\section*{Model and conventions}

A threshold switch is described by one internal temperature $T$. Its resistance $R(T)>0$ depends on temperature alone and falls on heating, $R'(T)=dR/dT<0$. Heat leaves through a constant thermal resistance $R_{\rm th}$ to surroundings at $T_0$, and the heated region has a constant heat capacity $C_{\rm th}$. With current $I>0$ and voltage $V$,
\begin{equation}
V=I\,R(T),\qquad C_{\rm th}\frac{dT}{dt}=I^2R(T)-\frac{T-T_0}{R_{\rm th}} .
\label{model}
\end{equation}
Small signals vary as $e^{+i\omega t}$ with $\omega\ge 0$, so a positive imaginary part of an impedance is inductive. Two parameters are used throughout:
\begin{equation}
a=R_{\rm th}I^2R'(T),\qquad \tau=R_{\rm th}C_{\rm th},
\label{defs}
\end{equation}
where $a$ is evaluated at the steady operating point. Since $R'<0$, $a<0$. Capacitance in parallel with the device is absent until Problem 6.

\section*{Problem 1. Static slope and voltage turnover}

Find the slope $dV/dI$ of the steady current--voltage curve in terms of $R$ and $a$. State the condition for a negative slope.

\textbf{Solution.} In the steady state the time derivative in (\ref{model}) vanishes:
\begin{equation}
T-T_0=R_{\rm th}I^2R(T).
\label{steady}
\end{equation}
Differentiation with respect to $I$ gives
\begin{equation}
\frac{dT}{dI}=2R_{\rm th}IR+R_{\rm th}I^2R'\frac{dT}{dI}
\quad\Rightarrow\quad
\frac{dT}{dI}=\frac{2R_{\rm th}IR}{1-a}.
\end{equation}
The voltage changes directly through $I$ and indirectly through $T$:
\begin{equation}
\frac{dV}{dI}=R+IR'\frac{dT}{dI}=R+\frac{2aR}{1-a}=R\,\frac{1+a}{1-a}.
\label{slope}
\end{equation}
Because $a<0$, the denominator is positive and the sign is that of $1+a$. The slope is negative if and only if $a<-1$. Voltage turnover, where the slope passes through zero, lies at $a=-1$.

\section*{Problem 2. Small-signal impedance}

A small alternating current $\delta I\,e^{i\omega t}$ is added to the steady current. Derive $Z(\omega)=\delta V/\delta I$ and check its limits at low and high frequency.

\textbf{Solution.} To first order, (\ref{model}) becomes
\begin{align}
\delta V&=R\,\delta I+IR'\,\delta T,\\
i\omega C_{\rm th}\,\delta T&=2IR\,\delta I+I^2R'\,\delta T-\frac{\delta T}{R_{\rm th}} .
\end{align}
Multiplying the second line by $R_{\rm th}$ and collecting the terms in $\delta T$ gives
\begin{equation}
\delta T=\frac{2R_{\rm th}IR}{1-a+i\omega\tau}\,\delta I .
\end{equation}
The first line then yields
\begin{equation}
Z(\omega)=R+\frac{2aR}{1-a+i\omega\tau}
=R\,\frac{1+a+i\omega\tau}{1-a+i\omega\tau}.
\label{Z}
\end{equation}
At $\omega=0$ this is the static slope (\ref{slope}). For $\omega\tau\to\infty$ the temperature amplitude tends to zero and $Z\to R$, the resistance at fixed temperature.

\section*{Problem 3. The active band}

The device is called active at $\omega$ if it delivers average power at the signal frequency. Find the frequencies at which this happens for $a<-1$, and find the impedance at the edge of the band.

\textbf{Solution.} Take the phase of the current as reference, $\delta i(t)=i_1\cos\omega t$ with real $i_1$. The voltage is
\begin{equation}
\delta v(t)=i_1\left({\rm Re}\,Z\cos\omega t-{\rm Im}\,Z\sin\omega t\right).
\end{equation}
Averaging $\delta v\,\delta i$ over a period leaves the absorbed power
\begin{equation}
\overline{P}=\tfrac12 i_1^2\,{\rm Re}\,Z .
\end{equation}
The device is therefore active exactly when ${\rm Re}\,Z<0$.

Multiply numerator and denominator of (\ref{Z}) by $1-a-i\omega\tau$. The real part of the new numerator is $(1+a)(1-a)+\omega^2\tau^2$, and the imaginary part is $\omega\tau[(1-a)-(1+a)]$. Hence
\begin{align}
{\rm Re}\,Z&=R\,\frac{1-a^2+\omega^2\tau^2}{(1-a)^2+\omega^2\tau^2},
\label{re}\\
{\rm Im}\,Z&=R\,\frac{-2a\,\omega\tau}{(1-a)^2+\omega^2\tau^2}.
\label{im}
\end{align}
The denominators are positive. For $a<-1$ the real part is negative if and only if
\begin{equation}
0\le\omega<\omega_{\rm b},\qquad
\omega_{\rm b}=\frac{\sqrt{a^2-1}}{\tau}.
\label{band}
\end{equation}
For $-1\le a<0$ the numerator of (\ref{re}) is positive at every $\omega>0$, so there is no active band.

The reactance (\ref{im}) is positive for every $\omega>0$: the device is inductive because $a<0$. At the edge the denominator equals $(1-a)^2+a^2-1=-2a(1-a)$, so
\begin{equation}
Z(\omega_{\rm b})=iR\,\frac{\sqrt{a^2-1}}{1-a}
=iR\sqrt{\frac{|a|-1}{|a|+1}} .
\label{edge}
\end{equation}

\section*{Problem 4. Equivalent circuit}

Show that (\ref{Z}) is the impedance of a resistor $R$ in parallel with a series branch of a resistance $R_{\rm s}$ and an inductance $L$. Find both elements for $a<-1$.

\textbf{Solution.} The admittance is
\begin{equation}
\frac1Z=\frac{(1+a+i\omega\tau)-2a}{R(1+a+i\omega\tau)}
=\frac1R+\frac{-2a}{R(1+a+i\omega\tau)} .
\end{equation}
The second term is the admittance $1/(R_{\rm s}+i\omega L)$ of a series branch with
\begin{equation}
R_{\rm s}=-R\,\frac{|a|-1}{2|a|},\qquad
L=\frac{R\tau}{2|a|}.
\label{circuit}
\end{equation}
Past turnover $R_{\rm s}$ is negative and $L$ is positive. The inductance contains no magnetic energy in this model. It represents the delay between a change of current and the change of resistance that follows from heating.

\section*{Problem 5. Thermally activated resistance}

Let $R(T)=R_0e^{\theta/T}$ with $\theta=E_{\rm a}/k_{\rm B}$ and constant $R_0$. Express $a$ through the temperature, locate the turnover, and find the bias temperature that gives the widest active band.

\textbf{Solution.} Here $R'/R=-\theta/T^2$. Equation (\ref{steady}) replaces $R_{\rm th}I^2R$ by $T-T_0$, so
\begin{equation}
a=(T-T_0)\frac{R'}{R}=-\frac{\theta\,(T-T_0)}{T^2}.
\label{aT}
\end{equation}
The current and voltage along the steady curve are
\begin{equation}
I=\sqrt{\frac{T-T_0}{R_{\rm th}R(T)}},\qquad
V=\sqrt{\frac{(T-T_0)R(T)}{R_{\rm th}}} .
\label{IV}
\end{equation}
As $T$ rises, $T-T_0$ grows and $R$ falls. The current thus increases steadily with $T$, and each current fixes one temperature.

The condition $a<-1$ reads $T^2-\theta T+\theta T_0<0$. It can be met if and only if $\theta>4T_0$, and then it holds for $T_-<T<T_+$ with
\begin{equation}
T_\pm=\frac{\theta}{2}\left(1\pm\sqrt{1-\frac{4T_0}{\theta}}\right).
\label{Tpm}
\end{equation}
The voltage has a local maximum at $T_-$ and a local minimum at $T_+$, since its slope against current changes sign there.

The width of the band grows with $|a|$. From (\ref{aT}),
\begin{equation}
\frac{d|a|}{dT}=\frac{\theta\,(2T_0-T)}{T^3},
\end{equation}
which is positive below $T=2T_0$ and negative above it. The largest value is $|a|=\theta/(4T_0)$, and the widest band at fixed $\tau$ ends at
\begin{equation}
\omega_{\rm b,max}=\frac1\tau\sqrt{\left(\frac{\theta}{4T_0}\right)^2-1},
\qquad T=2T_0 .
\label{wmax}
\end{equation}

\section*{Problem 6. Bias stability and onset of oscillation}

The device is biased at $a<-1$. Determine whether small disturbances decay (a) at fixed voltage, (b) at fixed current, and (c) at fixed source current with a capacitance $C$ in parallel with the device. In case (c), find the frequency at the onset of oscillation.

\textbf{Solution.} A free disturbance varies as $e^{st}$. The linear equations of Problem 2 apply with $i\omega$ replaced by $s$:
\begin{equation}
Z(s)=R\,\frac{1+a+s\tau}{1-a+s\tau}.
\end{equation}

(a) Fixed voltage requires $\delta V=0$ with $\delta I\ne0$, hence $Z(s)=0$ and $s=-(1+a)/\tau$. This is positive for $a<-1$. The disturbance grows.

(b) Fixed current requires $\delta I=0$ with $\delta V\ne0$, hence a pole of $Z$ and $s=-(1-a)/\tau$. This is negative. The disturbance decays.

(c) The changes of capacitor current and device current must cancel, so $sC+1/Z(s)=0$. Clearing the denominators gives
\begin{equation}
RC\tau\,s^2+\left[RC(1+a)+\tau\right]s+(1-a)=0 .
\label{char}
\end{equation}
The first and last coefficients are positive. Both roots have negative real parts if and only if the middle coefficient is positive as well, which means
\begin{equation}
C<C_{\rm c}=\frac{\tau}{R\,(|a|-1)} .
\label{Cc}
\end{equation}
At $C=C_{\rm c}$ the middle term vanishes and the roots are $s=\pm i\omega$ with
\begin{equation}
\omega^2=\frac{1-a}{RC_{\rm c}\tau}
=\frac{(|a|+1)(|a|-1)}{\tau^2}=\omega_{\rm b}^2 .
\end{equation}
The oscillation sets in at the edge of the active band. This agrees with the power balance: an ideal capacitor absorbs no average power, so an undamped small oscillation needs ${\rm Re}\,Z=0$. The reactances agree too, because $1/(\omega_{\rm b}C_{\rm c})=R\sqrt{(|a|-1)/(|a|+1)}$, which is the value in (\ref{edge}).

\section*{Problem 7. A model NbO$_2$ device past turnover}

An NbO$_2$ threshold switch is represented by the activated-resistance model of Problem 5. The surroundings are at 300 K, and a current source holds the device at a steady internal temperature of 450 K. The assumed model parameters are $E_{\rm a}=0.2$ eV, $R_0=30$ $\Omega$, $R_{\rm th}=500$ K/mW and $\tau=1$ ns.

Verify that the bias lies past voltage turnover. Then find the active band, the impedance in and around it, the equivalent inductance, and the largest parallel capacitance that leaves the bias stable.

\textbf{Solution.}

\textit{Step 1: turnover.} The activation temperature is $\theta=2321$ K, which exceeds $4T_0$. Equation (\ref{Tpm}) gives $T_-=354$ K and $T_+=1967$ K as roots of the model. The bias temperature lies between them. Equation (\ref{IV}) supplies the electrical values:

\begin{center}
\begin{tabular}{lccc}
Point & $T$ (K) & $I$ (mA) & $V$ (V)\\
\hline
Turnover & 354 & 0.0715 & 1.51\\
Bias & 450 & 0.240 & 1.25
\end{tabular}
\end{center}

The current at the bias point is higher than at turnover and the voltage is lower, as required on the branch of negative slope.

\textit{Step 2: thermal feedback.} From (\ref{aT}),
\begin{equation}
a=-\frac{\theta(T-T_0)}{T^2}=-1.72,
\end{equation}
which is below $-1$. The resistance at the bias temperature is $R=5.21$ k$\Omega$, and the static slope (\ref{slope}) is $-1.38$ k$\Omega$.

\textit{Step 3: active band.} Equation (\ref{band}) gives $\omega_{\rm b}\tau=1.40$. In ordinary frequency the band ends at
\begin{equation}
f_{\rm b}=\frac{\sqrt{a^2-1}}{2\pi\tau}=0.223\ \text{GHz}.
\end{equation}
The model device delivers signal power from zero frequency up to $f_{\rm b}$ and absorbs it above. Equations (\ref{re}) and (\ref{im}) give the impedance:

\begin{center}
\begin{tabular}{ccc}
$f/f_{\rm b}$ & ${\rm Re}\,Z$ (k$\Omega$) & ${\rm Im}\,Z$ (k$\Omega$)\\
\hline
0 & −1.38 & 0\\
1/2 & −0.970 & 1.59\\
1 & 0 & 2.68\\
2 & 2.01 & 3.29
\end{tabular}
\end{center}

\textit{Step 4: circuit elements and stability.} The series branch (\ref{circuit}) has $R_{\rm s}=-1.09$ k$\Omega$ and $L=1.52$ $\mu$H. By (\ref{Cc}), the bias point under an ideal current source is stable for a parallel capacitance below
\begin{equation}
C_{\rm c}=0.267\ \text{pF}.
\end{equation}
At this capacitance a small oscillation neither grows nor decays, and its frequency is $f_{\rm b}$.

Step 3 is illustrated by the real and imaginary parts of $Z$, plotted against frequency for the bias temperature of 450 K, surroundings at 300 K, $E_{\rm a}=0.2$ eV, $R_0=30$ $\Omega$ and $\tau=1$ ns. The real part is negative from zero frequency up to $f_{\rm b}=0.223$ GHz and positive above it. The imaginary part is positive at every nonzero frequency shown, so the device is still inductive where its real part vanishes.

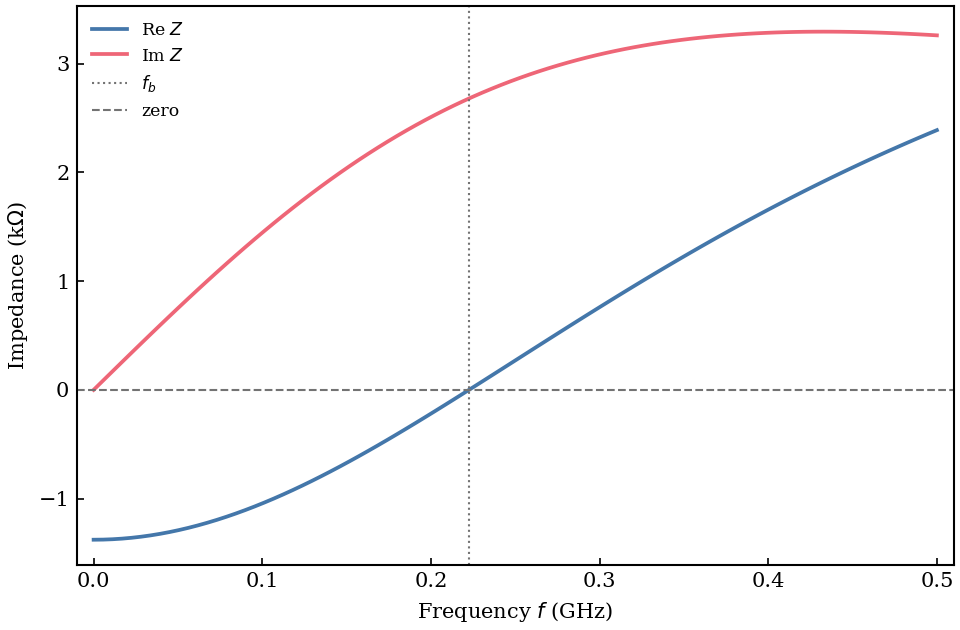

\textit{Step 5: effect of the bias.} The bias temperature is below $2T_0$, so a moderate increase of current widens the band. At $T=2T_0$ equation (\ref{wmax}) gives the largest band edge of this model, 0.263 GHz.

\textbf{Final result.} With constant $R_{\rm th}$ and $C_{\rm th}$ and a resistance set by temperature alone,
\begin{equation}
Z=R\,\frac{1+a+i\omega\tau}{1-a+i\omega\tau},\qquad
{\rm Re}\,Z<0\ \Longleftrightarrow\ \omega\tau<\sqrt{a^2-1}\quad(a<-1).
\end{equation}
For the assumed parameters the active band of the model NbO$_2$ device extends from zero frequency to 0.223 GHz.